# Grand-potential stability window of a solid electrolyte

**Result.** A phase in contact with a lithium reservoir at voltage $V$ against lithium metal is stable when its grand potential $\Phi=G-n\mu$, with $\mu=\mu^0-FV$, lies on the lower convex hull of the grand potentials of all phases considered. Each decomposition reaction that exchanges lithium sets a limit $V=-\Delta G_r/(\Delta n\,F)$. A binary $\mathrm{Li}_n\mathrm{X}$ spans $0\le V\le-\Delta G_f/(nF)$ if no other Li–X compound cuts this range short. The condition for that is derived in section 5.

## 1. Premises and conventions

- Temperature and pressure are fixed. Energies are molar, and $F$ is the Faraday constant.
- The phase exchanges neutral lithium (ions together with electrons) with the reservoir. The amounts of all other elements are conserved.
- The reservoir is so large that its chemical potential $\mu$ stays constant.
- The list of phases is finite. Each phase $i$ has a fixed composition and a fixed Gibbs energy $G_i$ per mole of formula units. Energies of interfaces and strain are left out of the model.
- A formula unit of phase $i$ contains $n_i$ lithium atoms. The vector $\mathbf b_i$ lists its other atoms.
- Lithium metal, with chemical potential $\mu^0$, belongs to the list. Every other phase contains at least one element besides lithium, so $\mathbf b_i\neq 0$.
- $\Delta n$ counts lithium **taken up** by the phase. It is positive for reduction and negative for oxidation.

## 2. From voltage to chemical potential

Join lithium metal (I) and the reservoir (II) by a path that conducts $\mathrm{Li}^+$ but no electrons, and let no current flow. The ions are then in equilibrium:

$$\tilde\mu_{\mathrm{Li}^+}^{\rm II}=\tilde\mu_{\mathrm{Li}^+}^{\rm I}.$$

The voltage of II against I measures the difference in the electrochemical potential of the electrons, which carry charge $-F$ per mole:

$$\tilde\mu_{e}^{\rm II}-\tilde\mu_{e}^{\rm I}=-FV.$$

Neutral lithium is an ion plus an electron, so $\mu=\tilde\mu_{\mathrm{Li}^+}+\tilde\mu_e$ on each side. Adding the two relations gives

$$\mu=\mu^0-FV. \tag{1}$$

A higher voltage therefore means a lower lithium chemical potential.

## 3. Why the grand potential decides

Let the phase $p$ turn into other phases while taking up $\Delta n$ moles of lithium. The Gibbs energy of the reservoir changes by $-\mu\,\Delta n$. The total change is

$$\Delta G_{\rm tot}=G_{\rm final}-G_p-\mu\,\Delta n=\Delta\Phi,\qquad \Phi_i=G_i-n_i\mu. \tag{2}$$

At fixed temperature and pressure, equilibrium minimises the total Gibbs energy, and hence $\Phi$.

**Lithium metal.** One mole of metal has $\Phi=\mu^0-\mu=FV$. For $V<0$, each further mole deposited lowers $\Phi$, so no minimum exists. This gives the first limit, $V\ge0$. For $V\ge0$, deposited metal cannot lower $\Phi$, and it can be left out of the minimisation.

**The other phases.** Start from one mole of $p$ and let $x_i$ be the amounts of the phases in the final state. The task is

$$\Phi_{\min}(V)=\min_{x_i\ge0}\sum_i x_i\Phi_i\quad\text{with}\quad \sum_i x_i\mathbf b_i=\mathbf b_p. \tag{3}$$

Now divide by the number of non-lithium atoms. Each phase becomes a point whose coordinates are its lithium-free composition and its $\Phi$ per non-lithium atom. A mixture is a weighted mean of such points, with non-negative weights that add up to one. The minimum in (3) is thus the lower convex hull at the composition of $p$. The decomposition energy per mole of $p$,

$$E_d(V)=\Phi_p-\Phi_{\min}\ge0,$$

vanishes when $p$ lies on the hull.

## 4. Piecewise linearity and the limits

The constraints in (3) do not contain $V$. They bound every $x_i$, because each $\mathbf b_i$ is non-negative and non-zero. The allowed amounts thus form a bounded polytope, and a linear function on it takes its minimum at a vertex. There are finitely many vertices, labelled $k$. Each is a definite mixture with Gibbs energy $G_k$ and lithium content $n_k$.

With $\Delta n_k=n_k-n_p$, inserting (1) into (2) gives

$$\Delta\Phi_k=G_k-G_p-\Delta n_k(\mu^0-FV)=\Delta G_k+\Delta n_k FV, \tag{4}$$

$$\Delta G_k=G_k-G_p-\Delta n_k\mu^0 .$$

Here $\Delta G_k$ is the Gibbs energy of the reaction $p+\Delta n_k\,\mathrm{Li}\to k$, with lithium counted as metal. It follows that

$$E_d(V)=\max_k\left(-\Delta G_k-\Delta n_kFV\right). \tag{5}$$

The pure phase $p$ is covered by this maximum and contributes the value zero. A maximum of finitely many straight lines is convex and piecewise linear. On branch $k$ the slope is $-\Delta n_kF$, which is $F$ times the lithium released. Convexity means that the slope does not fall as $V$ rises, so successive decomposition reactions release no less lithium than those before them.

Stability requires $\Delta\Phi_k\ge0$ for every $k$. By (4) there are three cases:

| Reaction | Condition for stability |
|---|---|
| reduction, $\Delta n_k>0$ | $V\ge-\Delta G_k/(\Delta n_kF)$ |
| oxidation, $\Delta n_k<0$ | $V\le-\Delta G_k/(\Delta n_kF)$ |
| no exchange, $\Delta n_k=0$ | $\Delta G_k\ge0$ at any $V$ |

The inequality turns round in the second row because $\Delta n_k$ is negative. The lower edge of the window is the largest of the reduction limits and zero. The upper edge is the smallest oxidation limit. If the lower edge exceeds the upper one, or if the third condition fails, there is no window.

## 5. Binary compounds

Let X be the one element besides lithium, and refer all quantities to one mole of X atoms. Let $g_m$ be the Gibbs energy of formation of $\mathrm{Li}_m\mathrm{X}$ from lithium metal and elemental X, so that $g_0=0$. Measured from the Gibbs energy of elemental X, the grand potential is

$$\varphi_m(V)=g_m+mFV. \tag{6}$$

With a single conserved element, each vertex of (3) is a single phase. For $\mathrm{Li}_n\mathrm{X}\to\mathrm{Li}_m\mathrm{X}$ we have $\Delta n=m-n$ and $\Delta G_r=g_m-g_n$, so the limit is

$$V_{n\to m}=\frac{g_m-g_n}{(n-m)F}. \tag{7}$$

**Decomposition into the elements.** Setting $m=0$ and writing $g_n=\Delta G_f$ gives

$$V_{n\to0}=-\frac{\Delta G_f}{nF}. \tag{8}$$

**Lower edge.** If the list holds no compound richer in lithium, there is no reduction reaction, and the lower edge is the plating limit $V=0$.

**Upper edge.** An intermediate compound with $0<m<n$ matters if its limit lies below (8). Subtracting (8) from (7) gives

$$V_{n\to m}-V_{n\to0}=\frac{n\,g_m-m\,g_n}{n(n-m)F}. \tag{9}$$

The denominator is positive. The intermediate compound therefore lowers the upper edge when $g_m/m<g_n/n$, that is, when its formation energy per lithium atom is the more negative one. If the list holds no compound richer in lithium, no intermediate compound lowers the upper edge, and $\Delta G_f<0$, the window is

$$0\le V\le-\frac{\Delta G_f}{nF}. \tag{10}$$

Under these conditions the upper edge is $-\Delta G_f/(2F)$ for $\mathrm{Li_2S}$ and $\mathrm{Li_2O}$, and $-\Delta G_f/F$ for $\mathrm{LiCl}$ and $\mathrm{LiF}$.

## 6. Numerical illustration

Take a model solid $\mathrm{Li_2X}$ with the stoichiometry of $\mathrm{Li_2O}$ and $\mathrm{Li_2S}$. Its formation energy is assumed to be $g_2=$ −560 kJ/mol. The model also contains a compound $\mathrm{LiX}$ with an assumed $g_1=$ −300 kJ/mol. Elemental X and lithium metal complete the list.

Decomposition into the elements would set in at $-g_2/(2F)=$ 2.90 V. However, $g_1$ is more negative than $g_2/2=$ −280 kJ/mol, so $\mathrm{LiX}$ intervenes. By (7), the upper edge for $\mathrm{Li_2X}$ is

$V_{2\to1}=(g_1-g_2)/F=$ 2.69 V,

and its window runs from 0 to this value. $\mathrm{LiX}$ in turn gives way to elemental X at $-g_1/F=$ 3.11 V.

Equation (6) gives the following grand potentials and decomposition energies, in kJ per mole of X:

| $V$ (V) | X | LiX | Li₂X | $E_d$ of Li₂X | Stable phase |
|---|---|---|---|---|---|
| 2 | 0 | -107.0 | -174.1 | 0 | Li₂X |
| 2.85 | 0 | -25.0 | -10.0 | 15.0 | LiX |
| 4 | 0 | 85.9 | 211.9 | 211.9 | X |

In the second row, $\mathrm{Li_2X}$ still lies below elemental X, yet it is unstable because $\mathrm{LiX}$ lies lower. The slope of $E_d$ is $F$ while $\mathrm{LiX}$ is the product and $2F$ once X is the product.

Equation (6) makes each grand potential a straight line in $V$, plotted here for X, $\mathrm{LiX}$ and $\mathrm{Li_2X}$ with $g_1=$ −300 kJ/mol and $g_2=$ −560 kJ/mol held fixed. The lowest line belongs to the stable phase, which changes from $\mathrm{Li_2X}$ to $\mathrm{LiX}$ at 2.69 V and from $\mathrm{LiX}$ to X at 3.11 V. The lines of $\mathrm{Li_2X}$ and X cross between these voltages, at 2.90 V, where $\mathrm{LiX}$ lies below both.

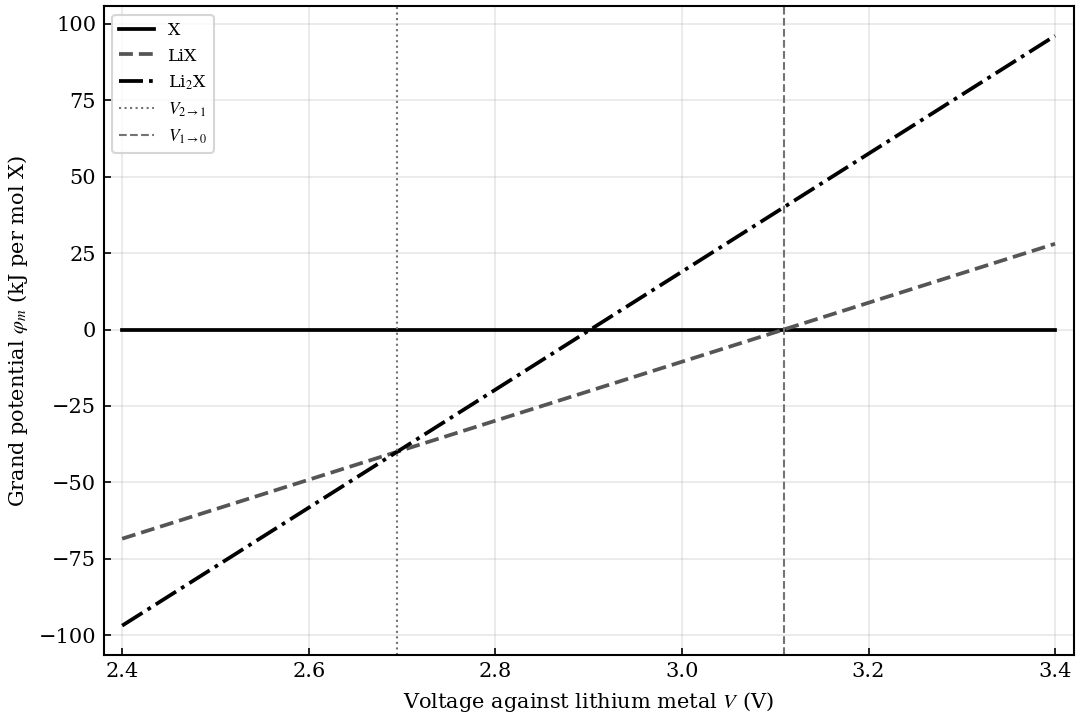

For comparison, let a model solid $\mathrm{LiY}$, with the stoichiometry of $\mathrm{LiCl}$ and $\mathrm{LiF}$, have the same assumed formation energy of −560 kJ/mol and no competing compound. Its window (10) reaches 5.80 V, twice the elemental limit of $\mathrm{Li_2X}$, because the same energy is shared by one lithium atom instead of two.